# Surface concentration through the linear-parabolic transition

**Conventions.** Depth $x$ is measured from the original silicon surface into the crystal. The oxide thickness is $x_{ox}$, its growth rate $v=dx_{ox}/dt$. Each unit of oxide thickness consumes a thickness $a$ of silicon. The boron concentration $C$ in silicon starts at the uniform value $C_b$; at the interface it is $C_s$. The segregation coefficient $m$ is the equilibrium concentration in silicon divided by that in oxide.

## Problem 1. Growth in diluted oxygen

*Bare silicon oxidises in oxygen of mole fraction $y$, the rest being inert nitrogen at fixed total pressure. Find $x_{ox}(t)$ and $v(t)$, and how the growth constants depend on $y$.*

**Lecturer:** Take three premises. Dissolved oxygen at the outer oxide surface has the concentration $C^*\propto y$, by Henry's law. It crosses the oxide in steady diffusion with diffusivity $D_O$. At the silicon it reacts at the rate $kC_i$ per area, where $C_i$ is its concentration there. Equal fluxes require
$$D_O\frac{C^*-C_i}{x_{ox}}=kC_i\quad\Rightarrow\quad C_i=\frac{C^*}{1+kx_{ox}/D_O}.$$
If unit volume of oxide takes up $N$ oxygen molecules, then $Nv=kC_i$, or
$$(A+2x_{ox})\,v=B,\qquad A=\frac{2D_O}{k},\quad B=\frac{2D_OC^*}{N}.$$
Integration from $x_{ox}(0)=0$ gives $x_{ox}^2+Ax_{ox}=Bt$. With the scaled time $\theta=4Bt/A^2$,
$$x_{ox}=\frac A2\left(\sqrt{1+\theta}-1\right),\qquad v=\frac{B}{A\sqrt{1+\theta}}.$$

**Student:** Dilution slows the reaction and the diffusion. Shouldn't both $A$ and $B$ change?

**Lecturer:** Both fluxes are proportional to $C^*$, so it cancels from their ratio. With $D_O$, $k$ and $N$ independent of $y$, we get $B\propto y$ and $A$ independent of $y$. Dilution stretches the time axis and leaves the thickness scale $A$ of the transition alone.

## Problem 2. The balance at the moving interface

*Boron doesn't diffuse in the oxide, and the interface stays in segregation equilibrium. Find the boundary condition for the silicon.*

**Lecturer:** During $dt$, a new oxide layer of thickness $v\,dt$ locks in $(C_s/m)\,v\,dt$ of boron per area. The silicon it replaces had thickness $av\,dt$ and supplies $aC_sv\,dt$.

**Student:** Why isn't the first amount $(C_s/m)\,av\,dt$? That is the thickness of silicon that vanished.

**Lecturer:** The concentration $C_s/m$ counts boron per volume of oxide, so it multiplies the oxide's thickness. Diffusion from the crystal has to cover the difference:
$$D\left.\frac{\partial C}{\partial x}\right|_{x=s}=g\,C_s\,v,\qquad g=\frac1m-a,\quad s=a\,x_{ox}.$$
For $g>0$ the concentration rises into the crystal, and the surface is depleted. For $g<0$ the consumed silicon supplies more boron than the oxide takes, and boron piles up. The change of sign lies at $m=1/a$.

## Problem 3. What "weak redistribution" has to mean

*The diffusivity $D$ of boron in silicon is constant. Identify the small parameter and write the first-order problem.*

**Student:** Surely the small parameter is $g$. If $g=0$, nothing happens.

**Lecturer:** Let the scaled equations choose. Put $\delta=\sqrt{B/D}$ and $\xi=2\delta x/A$. Then $\partial C/\partial t=D\,\partial^2C/\partial x^2$ becomes
$$\frac{\partial C}{\partial\theta}=\frac{\partial^2C}{\partial\xi^2},$$
and the interface and its condition become
$$\xi_s=a\delta\left(\sqrt{1+\theta}-1\right),\qquad \left.\frac{\partial C}{\partial\xi}\right|_{\xi_s}=\frac{g\,\delta}{2\sqrt{1+\theta}}\,C_s.$$
The displacement of the interface and the gradient are both proportional to $\delta$. At fixed $\theta$, $a$ and $m$, write $C/C_b=1-\delta w+O(\delta^2)$. To first order, $C_s$ on the right becomes $C_b$ and the condition moves to $\xi=0$:
$$\frac{\partial w}{\partial\theta}=\frac{\partial^2w}{\partial\xi^2},\qquad -\left.\frac{\partial w}{\partial\xi}\right|_{0}=q(\theta)=\frac{g}{2\sqrt{1+\theta}},$$
with $w=0$ at the start and deep in the crystal.

**Student:** You've frozen an interface that moves. Isn't that cheating?

**Lecturer:** The motion still acts through $a$ in $g$, where it supplies boron at first order. Its remaining effect is a displacement of order $\delta$ in a profile whose variation is of order $\delta$, so that effect is of order $\delta^2$. Your proposal, small $g$ with any $\delta$, gets its test in Problem 5.

## Problem 4. Adding up the history

*Solve the first-order problem for the surface concentration.*

**Lecturer:** A unit amount removed at the surface of a half-space leaves, after the scaled time $\theta$, the deficit
$$G(\xi,\theta)=\frac{e^{-\xi^2/4\theta}}{\sqrt{\pi\theta}}.$$
It obeys the diffusion equation, has unit area over $\xi>0$ and zero slope at $\xi=0$ for $\theta>0$. Superposition gives
$$w(\xi,\theta)=\int_0^\theta q(\theta')\,G(\xi,\theta-\theta')\,d\theta'.$$

**Student:** Every $G$ has zero slope at the surface. How can their sum have the slope $-q$?

**Lecturer:** Take the slope at $\xi>0$ first, and the limit afterwards. For unit $q$,
$$-\frac{\partial w}{\partial\xi}=\int_0^\theta\frac{\xi}{2u}\,\frac{e^{-\xi^2/4u}}{\sqrt{\pi u}}\,du=\operatorname{erfc}\frac{\xi}{2\sqrt\theta}\;\to\;1\qquad(\xi\to0).$$
This holds for every $\theta>0$, so in the limit the whole weight sits at elapsed time $u\to0$. For a continuous $q$ the slope therefore tends to $-q(\theta)$, as required.

At the surface,
$$w(0,\theta)=\frac{g}{2\sqrt\pi}\int_0^\theta\frac{d\theta'}{\sqrt{1+\theta'}\,\sqrt{\theta-\theta'}}.$$
Substitute $z=\sqrt{\theta-\theta'}$:
$$\int_0^{\sqrt\theta}\frac{2\,dz}{\sqrt{1+\theta-z^2}}=2\arcsin\sqrt{\frac{\theta}{1+\theta}}=2\arctan\sqrt\theta.$$
Since $\sqrt\theta=2\sqrt{Bt}/A$, the result is
$$\boxed{\frac{C_s}{C_b}=1-\left(\frac1m-a\right)\sqrt{\frac{B}{\pi D}}\;\arctan\frac{2\sqrt{Bt}}{A}+O\!\left(\frac BD\right)}$$

**Student:** The oxide keeps thickening and keeps taking boron. Why does the arctangent level off?

**Lecturer:** Look at the two limits. For $\theta\ll1$ the growth rate is $B/A$, and the deficit grows as $\sqrt t$:
$$1-\frac{C_s}{C_b}\approx\frac{2gB}{A}\sqrt{\frac{t}{\pi D}}.$$
For $\theta\gg1$ the growth rate falls as $1/\sqrt t$. The diffusion length grows as $\sqrt t$, so the gradient that feeds the interface falls in the same proportion at a constant surface deficit. That deficit is $g\sqrt{\pi B/4D}$.

The plot below shows the first-order surface deficit divided by $g\delta$, that is $w(0,\theta)/g$, together with its two limits; in this scaling no parameter is left to choose. The limits cross at $\theta$ = 2.47, where the deficit has reached 64 percent of its plateau. The bend between them is gradual, and the curve stays below both.

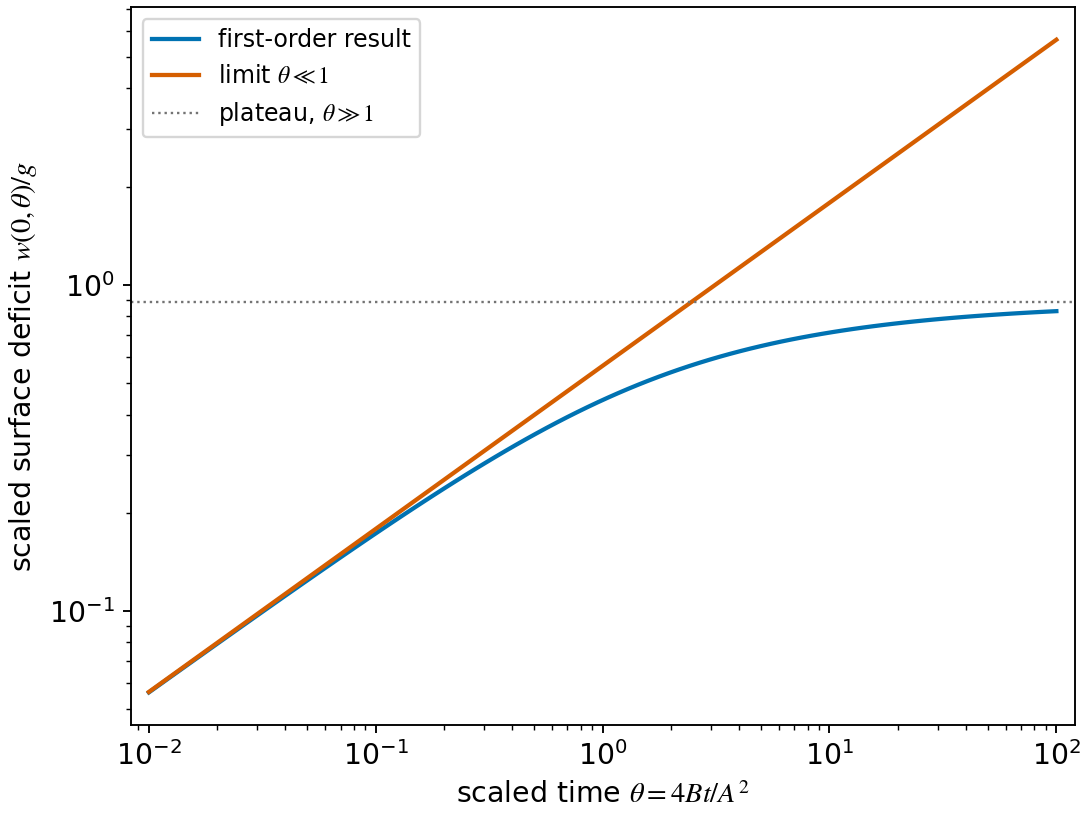

The thickness can replace the time. From Problem 1, $\sqrt{1+\theta}=1+2x_{ox}/A$, so
$$\arctan\frac{2\sqrt{Bt}}{A}=\arccos\frac{1}{1+2x_{ox}/A}.$$
At a given oxide thickness, the first-order deficit is thus proportional to $\sqrt B$, and hence to $\sqrt y$.

## Problem 5. Keeping the interface in motion

*For purely parabolic growth, $x_{ox}=\sqrt{Bt}$, solve the problem of Problem 2 without expanding in $\delta$. Compare it with the plateau of Problem 4.*

**Lecturer:** The interface lies at $s=a\sqrt{Bt}=2p\sqrt{Dt}$, with $p=a\delta/2$. Try
$$C=C_b-K\operatorname{erfc}\frac{x}{2\sqrt{Dt}}.$$
This obeys the diffusion equation, and $C_s=C_b-K\operatorname{erfc}p$. The interface condition reads
$$K\sqrt{\frac{D}{\pi t}}\,e^{-p^2}=\frac{g\,C_s}{2}\sqrt{\frac Bt}\quad\Rightarrow\quad K=\frac{\sqrt\pi}{2}\,g\,\delta\,C_s\,e^{p^2}.$$
Eliminating $K$ gives
$$\frac{C_s}{C_b}=\frac{1}{1+\frac{\sqrt\pi}{2}\,g\,\delta\,e^{p^2}\operatorname{erfc}p}.$$
Expansion at fixed $g$ and $a$ yields
$$\frac{C_s}{C_b}=1-\frac{\sqrt\pi}{2}\,g\,\delta+\left(\frac{\pi g^2}{4}+\frac{ga}{2}\right)\delta^2+O(\delta^3).$$
The linear term is the plateau of Problem 4, now obtained with the interface moving.

**Student:** And my small $g$?

**Lecturer:** Hold $\delta$ fixed and let $g\to0$. The deficit becomes $\frac{\sqrt\pi}{2}g\delta\,e^{p^2}\operatorname{erfc}p$. The extra factor is
$$e^{p^2}\operatorname{erfc}p=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2pu}\,du,$$
which is less than 1 for $p>0$. So a small $g$ makes the deficit small, but the boxed formula still gets its leading coefficient wrong. The condition for the formula is small $\sqrt{B/D}$.

## Problem 6. Boron under oxygen diluted with nitrogen

*A uniformly boron-doped wafer with a bare surface is oxidised at 1100 °C in nitrogen containing 1 percent oxygen. Find the surface concentration after 3600, 14400 and 57600 s.*

**Lecturer:** We treat a model wafer whose parameters at this temperature are all assumed:

| Assumed parameter | Value |
|---|---|
| $A$ | 100 nm |
| $B$ in undiluted oxygen at the same total pressure | 8 nm²/s |
| $D$ of boron in silicon | 15 nm²/s |
| $m$ | 0.4 |
| $a$ | 0.44 |

By Problem 1, dilution leaves $A$ alone and reduces $B$ to 0.0800 nm²/s. Then $g$ = 2.06 and $\delta$ = 0.0730. The positive $g$ means depletion. The growth law and the boxed formula give:

| Time (s) | $2\sqrt{Bt}/A$ | $x_{ox}$ (nm) | $C_s/C_b$ |
|---|---|---|---|
| 3600 | 0.339 | 2.80 | 0.972 |
| 14400 | 0.679 | 10.4 | 0.949 |
| 57600 | 1.36 | 34.3 | 0.921 |

**Student:** You dropped everything of order $\delta^2$. Why should I trust the third decimal?

**Lecturer:** Use Problem 5 to measure what was dropped in the parabolic case. With the same parameters, the first-order plateau is 0.867, and the solution with the moving interface gives 0.884. The first-order formula therefore overstates the plateau depletion by 0.018 of $C_b$. That difference sets the accuracy to claim for the plateau; the table's entries are first-order values.

**Student:** Suppose I want the last oxide thickness with half the depletion. Do I halve the oxygen?

**Lecturer:** Quarter it. At fixed thickness the first-order deficit goes as $\sqrt y$, so 0.25 percent oxygen is needed. Since $Bt$ must stay the same, the oxidation takes four times as long. The oxide is again 34.3 nm thick, and the surface ratio rises from 0.921 to 0.960. The slower growth gives boron more time to diffuse up from the crystal while the same thickness of oxide forms.